# Admittance of a thin emitter ended by a recombination velocity

I want the small-signal admittance of the holes injected into an n-type emitter whose far side is a polysilicon contact. I also want to know how much of the charge stored there comes back through the junction when the voltage is lowered.

## Premises and conventions

The quasi-neutral emitter runs from $x=0$, the edge of the depletion region, to $x=W$, the polysilicon interface. I take the following as premises.

1. The doping and the band gap are uniform, and injection is low. Holes move by diffusion alone, with constant diffusivity $D$ and lifetime $\tau$.
2. The contact is described by a real recombination velocity $S\ge 0$ that does not depend on frequency. In this model, then, the polysilicon stores no holes.
3. The hole quasi-Fermi level is flat across the depletion region at every instant, so $p(0,t)=p_{\rm eq}\,e^{V(t)/V_T}$ with $V_T=k_BT/q$.

All quantities are per unit area, and $J$ is the hole current density entering at $x=0$, positive in forward bias. The time factor is $e^{i\omega t}$ and $Y=G+i\omega C$. $Y$ covers the emitter holes; electron injection into the base and the depletion capacitance are separate parallel branches.

With $u=p-p_{\rm eq}$, the premises give

$$\frac{\partial u}{\partial t}=D\frac{\partial^2u}{\partial x^2}-\frac{u}{\tau},\qquad -D\frac{\partial u}{\partial x}\Big|_{W}=S\,u(W,t),\qquad J=-qD\frac{\partial u}{\partial x}\Big|_0 .$$

## Linearising

I set $V=V_0+\mathrm{Re}(v\,e^{i\omega t})$ with $|v|\ll V_T$. Let $P=p_{\rm eq}e^{V_0/V_T}$ be the hole density at $x=0$ under the dc bias. To first order in $v$, the hole density there oscillates with amplitude $Pv/V_T$. I therefore write the oscillating part of $u$ as $(Pv/V_T)\,\varphi(x)$, with $\varphi(0)=1$. The continuity equation becomes

$$\varphi''=\frac{\varphi}{L_*^2},\qquad L_*=\frac{L}{\sqrt{1+i\omega\tau}},\qquad L=\sqrt{D\tau},$$

where the root has positive real part. The contact requires $-D\varphi'(W)=S\varphi(W)$. Dividing the current amplitude by $v$ gives

$$Y=-K D\,\varphi'(0),\qquad K=\frac{qP}{V_T}.$$

## Solving for the profile

The general solution, measured from the contact, is

$$\varphi=A\cosh\frac{W-x}{L_*}+B\sinh\frac{W-x}{L_*}.$$

At $x=W$ I have $\varphi=A$ and $\varphi'=-B/L_*$. The contact condition reads $DB/L_*=SA$, so $B=sA$ with $s=SL_*/D$. The condition $\varphi(0)=1$ then fixes $A$:

$$\varphi(x)=\frac{\cosh\frac{W-x}{L_*}+s\sinh\frac{W-x}{L_*}}{\cosh\frac{W}{L_*}+s\sinh\frac{W}{L_*}} .$$

The denominator must not vanish. If it did, the numerator $\eta(x)$ would be a nonzero solution with $\eta(0)=0$. Multiplying $\eta''=\eta/L_*^2$ by $\bar\eta$ and integrating by parts would give

$$-\frac SD|\eta(W)|^2-\int_0^W|\eta'|^2dx=\frac{1+i\omega\tau}{L^2}\int_0^W|\eta|^2dx .$$

The real part of the left side is not positive, while that of the right side is positive. This is a contradiction. The case $S=0$ shows that $\cosh(W/L_*)$ does not vanish either, so I may divide by it.

Differentiating at $x=0$ gives the admittance:

$$\boxed{Y(\omega)=K\,\frac{D}{L_*}\;\frac{s+\tanh(W/L_*)}{1+s\tanh(W/L_*)}}$$

For a thin layer I prefer the variables $\theta=W/L_*$ and $\sigma=SW/D=s\theta$:

$$Y=\frac{KD}{W}\,\frac{\sigma+\theta\tanh\theta}{1+\sigma\,\tanh\theta/\theta},\qquad \theta^2=\frac{W^2}{L^2}+\frac{i\omega W^2}{D}.$$

This form is even in $\theta$, so the choice of root drops out and $Y$ is a smooth function of $i\omega$ near zero.

## Low-frequency capacitance

I expand $Y=g_0+i\omega C_d+\dots$ and look for $C_d=dY/d(i\omega)$ at $\omega=0$. Let $\varphi_0$ be the profile at $\omega=0$ and $\chi=\partial\varphi/\partial(i\omega)$ at the same point. Differentiating $D\varphi''=(1/\tau+i\omega)\varphi$ gives

$$D\chi''=\frac{\chi}{\tau}+\varphi_0,\qquad \chi(0)=0,\qquad -D\chi'(W)=S\chi(W).$$

I multiply this by $\varphi_0$, subtract $\chi$ times $D\varphi_0''=\varphi_0/\tau$, and integrate:

$$D\big[\varphi_0\chi'-\chi\varphi_0'\big]_0^W=\int_0^W\varphi_0^2\,dx .$$

At $x=W$ the two terms cancel, because $\varphi_0$ and $\chi$ obey the same contact condition. At $x=0$, $\varphi_0=1$ and $\chi=0$, which leaves $-D\chi'(0)=\int\varphi_0^2dx$. Hence

$$C_d=K\int_0^W\varphi_0^2\,dx .$$

The stored charge $Q$ responds to a slow change of voltage as

$$\frac{dQ}{dV}=K\int_0^W\varphi_0\,dx .$$

The explicit profile is positive and does not increase with $x$, so $0<\varphi_0\le1$ and $C_d\le dQ/dV$.

## Why this is the reclaimed charge

Suppose a small voltage step $\delta v$ has been held until the profile is steady, and is removed at $t=0$. The extra hole density $w(x,t)$ starts as $(P\,\delta v/V_T)\varphi_0(x)$. For $t>0$ it obeys the continuity equation and the contact condition, with $w(0,t)=0$. Integrating by parts twice,

$$\frac{d}{dt}\int_0^W\varphi_0w\,dx=D\big[\varphi_0w'-\varphi_0'w\big]_0^W+\int_0^Ww\Big(D\varphi_0''-\frac{\varphi_0}{\tau}\Big)dx=-Dw'(0,t).$$

Here $qDw'(0,t)$ is the current density flowing back through the junction. Multiplying the continuity equation by $w$ and integrating shows that $\int w^2dx$ decays at least as fast as $e^{-2t/\tau}$, so $w$ dies out. The total charge returned is therefore

$$q\int_0^W\varphi_0(x)\,w(x,0)\,dx=K\,\delta v\int_0^W\varphi_0^2\,dx=C_d\,\delta v .$$

So $C_d$ counts the charge that returns through the junction. The reclaimed fraction is $r=C_d/(dQ/dV)$, and the rest recombines in the bulk or at the contact.

## Thin emitter, $W\ll L$

I let $W/L\to0$ at fixed $\sigma$. The hyperbolic functions reduce to their leading terms and the profile becomes a straight line:

$$\varphi_0\to\frac{1+\sigma(1-x/W)}{1+\sigma}.$$

The two integrals follow directly:

$$\frac{dQ}{dV}\to KW\,\frac{2+\sigma}{2(1+\sigma)},\qquad C_d\to KW\,\frac{3+3\sigma+\sigma^2}{3(1+\sigma)^2}.$$

Since $3+3\sigma+\sigma^2=(1+\sigma)(2+\sigma)+1$, their ratio is

$$r\to\frac23\left[1+\frac{1}{(1+\sigma)(2+\sigma)}\right].$$

It falls from 1 at $\sigma=0$ towards $2/3$ as $\sigma\to\infty$.

The reclaimed fraction $r$ is plotted against $\sigma=SW/D$ in the limit $W/L\to0$, with the value $2/3$ marked. Most of the fall takes place within a decade on either side of $\sigma=1$, and beyond that a faster contact hardly changes the fraction.

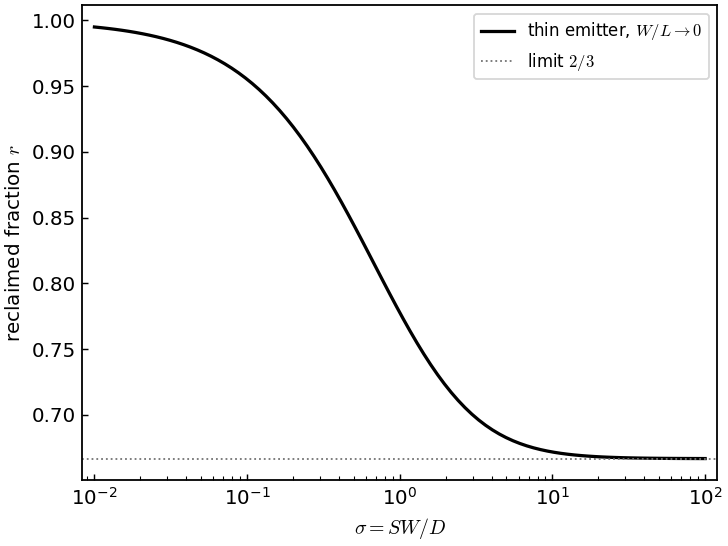

For $S=0$, the boxed formula at $\omega=0$ gives $g_0=K(D/L)\tanh(W/L)\to KW/\tau$, while $C_d\to KW$. Hence $C_d\to g_0\tau$, and all the stored charge is reclaimed.

## The dc effective lifetime

I define $\tau_Q=Q/J$ at dc. The dc excess density is proportional to $\varphi_0$, so $\tau_Q$ also equals $(dQ/dV)/g_0$. With $a=W/L$, integrating the profile and dividing by $-D\varphi_0'(0)$ gives

$$\tau_Q=\tau\,\frac{a\sinh a+\sigma(\cosh a-1)}{a\sinh a+\sigma\cosh a}.$$

For $S>0$, taking the reciprocal separates bulk from contact:

$$\frac1{\tau_Q}=\frac1\tau+\frac1{t_s},\qquad t_s=\tau\left[\frac{a\sinh a}{\sigma}+\cosh a-1\right].$$

For $W\ll L$ the bracket tends to $a^2(1/\sigma+1/2)$. Since $\tau a^2=W^2/D$,

$$t_s\to\frac WS+\frac{W^2}{2D}.$$

The second term is $\sigma/2$ times the first. When $SW/D\ll1$ as well, it drops out, and $\tau_Q\to1/(1/\tau+S/W)$.

## Numerical illustration

I take a model polysilicon-contacted emitter at 300 K with $W=$ 150 nm and $S=$ 10⁵ cm/s. The assumed parameters are $D=$ 2 cm²/s, $\tau=$ 10 ns, a donor density of 10¹⁹ cm⁻³ and a junction-edge hole density $P=$ 10¹⁴ cm⁻³. $P$ is less than a thousandth of the donor density, consistent with low injection.

These give $W/L=$ 0.106 and $\sigma=$ 0.750. I evaluate the full expressions, without the thin-layer limit:

| Quantity | Value |
|---|---|
| $g_0$ | 36.0 S/cm² |
| $dQ/dV$ | 7.29 nF/cm² |
| $C_d$ | 5.86 nF/cm² |
| $r$ | 0.804 |
| $\tau_Q$ | 202 ps |

The thin-layer formula gives $r=$ 0.805, and the thin-layer $t_s$ gives $\tau_Q=$ 202 ps. The simpler estimate $1/(1/\tau+S/W)$ gives 148 ps, which is too short: $\sigma$ is not small here, and the estimate omits the diffusion time $W^2/(2D)=$ 56.2 ps.

At $\omega=$ 5 × 10⁹ s⁻¹ the boxed formula gives $G=$ 39.2 S/cm² and $C=$ 5.76 nF/cm². The conductance has risen above $g_0$ and the capacitance has fallen below $C_d$.